Student: I have a hole-injected memory film modelled on Pr0.7Ca0.3MnO3, 100 nm thick, at 2 V and 300 K. Suppose I change one thing: double the thickness, double the acceptor density, or heat the film to 350 K. What happens to the current density J, and to the voltage V× where ohmic conduction gives way to trap-limited conduction?

Lecturer: First the model. Holes enter at x = 0, where the contact supplies enough of them to make the field E zero. They move by drift alone with constant mobility μ. A constant fraction θ of all holes is free and the rest sit in shallow traps. If p is the free density, the total is p/θ. Leaving out the background charge for now, Gauss's law and the drift current read

ε dE/dx = qp/θ, J = qμpE.

Eliminating p gives εμθ E dE/dx = J, so E² = 2Jx/(εμθ). Integrating E from 0 to L gives V = (2/3) √(2JL³/(εμθ)), hence

J = (9/8) εμθV²/L³.

Student: And the ohmic part?

Lecturer: Fully ionised acceptors of density P₀ are balanced by P₀ holes, free and trapped together. The free background density is n₀ = θP₀, and the ohmic current is J = qn₀μV/L. I define V× as the voltage where the two laws cross:

V× = 8qn₀L²/(9εθ) = 8qP₀L²/(9ε).

Student: I need numbers for a starting point.

Lecturer: They are all assumed, so the results belong to the model and not to a measured film. Take relative permittivity 30, μ = 0.01 cm²/(V s) and P₀ = 10¹⁶ cm⁻³. Let there be 10²⁰ cm⁻³ transport sites and 10¹⁹ cm⁻³ traps, with a trapped hole lower in energy by Eₜ = 0.2 eV. For low filling and equal degeneracies, Boltzmann occupation gives

θ = 1/[1 + (Nₜ/Nₛ) exp(Eₜ/kT)].

I use this value throughout the film. Then θ = 0.00435, J = 0.520 A/cm² and V× = 0.0536 V.

Student: You left out the background charge. Is that fair at 2 V?

Lecturer: The law gives a field (3/2)V/L at the exit, so the mean injected hole density is 3εV/(2qL²), or 4.97 × 10¹⁷ cm⁻³. In the starting film and after each of your three changes, it is more than ten times the background density. We can use the trap-limited law in all four cases.

Student: Then thickness first. Twice the length is twice the resistance, so J halves.

Lecturer: That would hold if the hole density stayed put. Here the voltage sets the density. At fixed V, the injected charge per area goes as εV/L, so it halves. It spreads over twice the thickness, so the density falls to a quarter. The field halves too. What is left?

Student: One eighth. And V× must rise, because a thicker film needs more voltage to inject a density comparable with P₀.

Lecturer: By a factor of four, since the injected density goes as V/L². The calculation for 200 nm gives J = 0.0650 A/cm² and V× = 0.214 V.

Student: Now double the acceptors. More holes, more current, surely?

Lecturer: In the ohmic law, yes: J doubles. In the trap-limited law P₀ does not appear, because the current is carried by injected holes whose density is set by V. The predicted change at 2 V is zero, and J stays at 0.520 A/cm². But injection now has to compete with twice the background, so V× doubles to 0.107 V.

Student: Heating should be easy. Holes leave the traps, θ rises, J rises.

Lecturer: How much? With most holes trapped, θ follows exp(−Eₜ/kT). Between the two temperatures that factor grows by 3.02. The full formula gives θ = 0.0130, and with μ held fixed J rises by a factor of 2.99 to 1.56 A/cm².

Student: Then V× falls by the same factor. Your first formula has θ in the denominator.

Lecturer: It also has n₀ in the numerator. What does heating do to n₀?

Student: It frees background holes as well. But suppose I insist on keeping n₀ fixed?

Lecturer: Then V× would drop to 0.0179 V, but you would have to lower P₀ while heating. That is two changes. With heating alone, n₀ = θP₀ rises in step with θ, and V× stays at 0.0536 V.

Student: So heating cannot carry a film across the crossover at fixed voltage?

Lecturer: Not in this model. Both currents are proportional to θ, so both lines rise by the same factor and their crossing keeps its voltage. That crossing therefore tells you the total background density, P₀ = 9εV×/(8qL²), without knowing θ. To get the free density n₀, you still need θ.

Current density J is plotted against voltage for the two laws at 300 K and 350 K, with L = 100 nm, P₀ = 10¹⁶ cm⁻³ and μ = 0.01 cm²/(V s) held fixed. Heating lifts both lines by the same factor, so the crossing moves straight up and stays at V× = 0.0536 V.

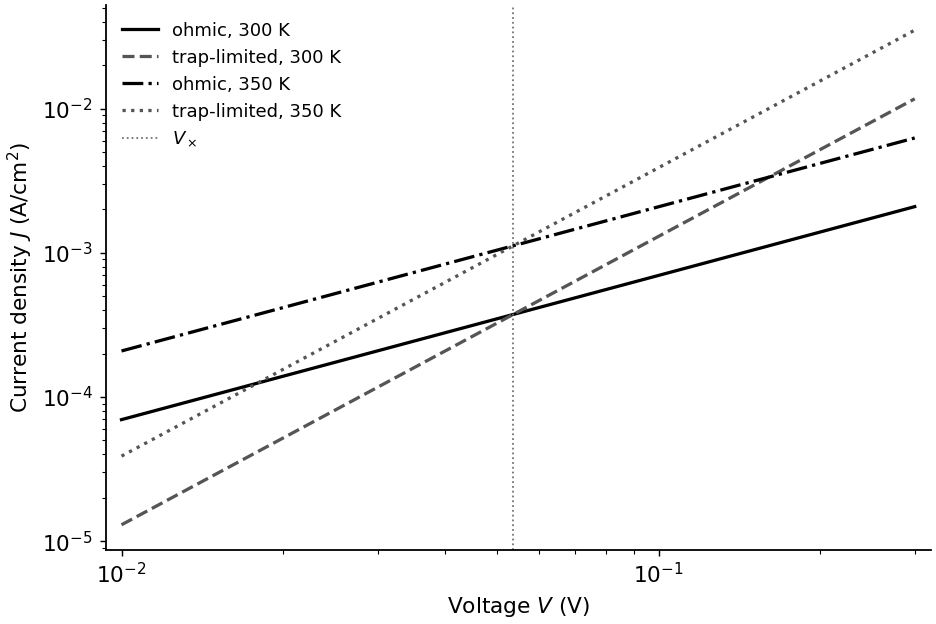

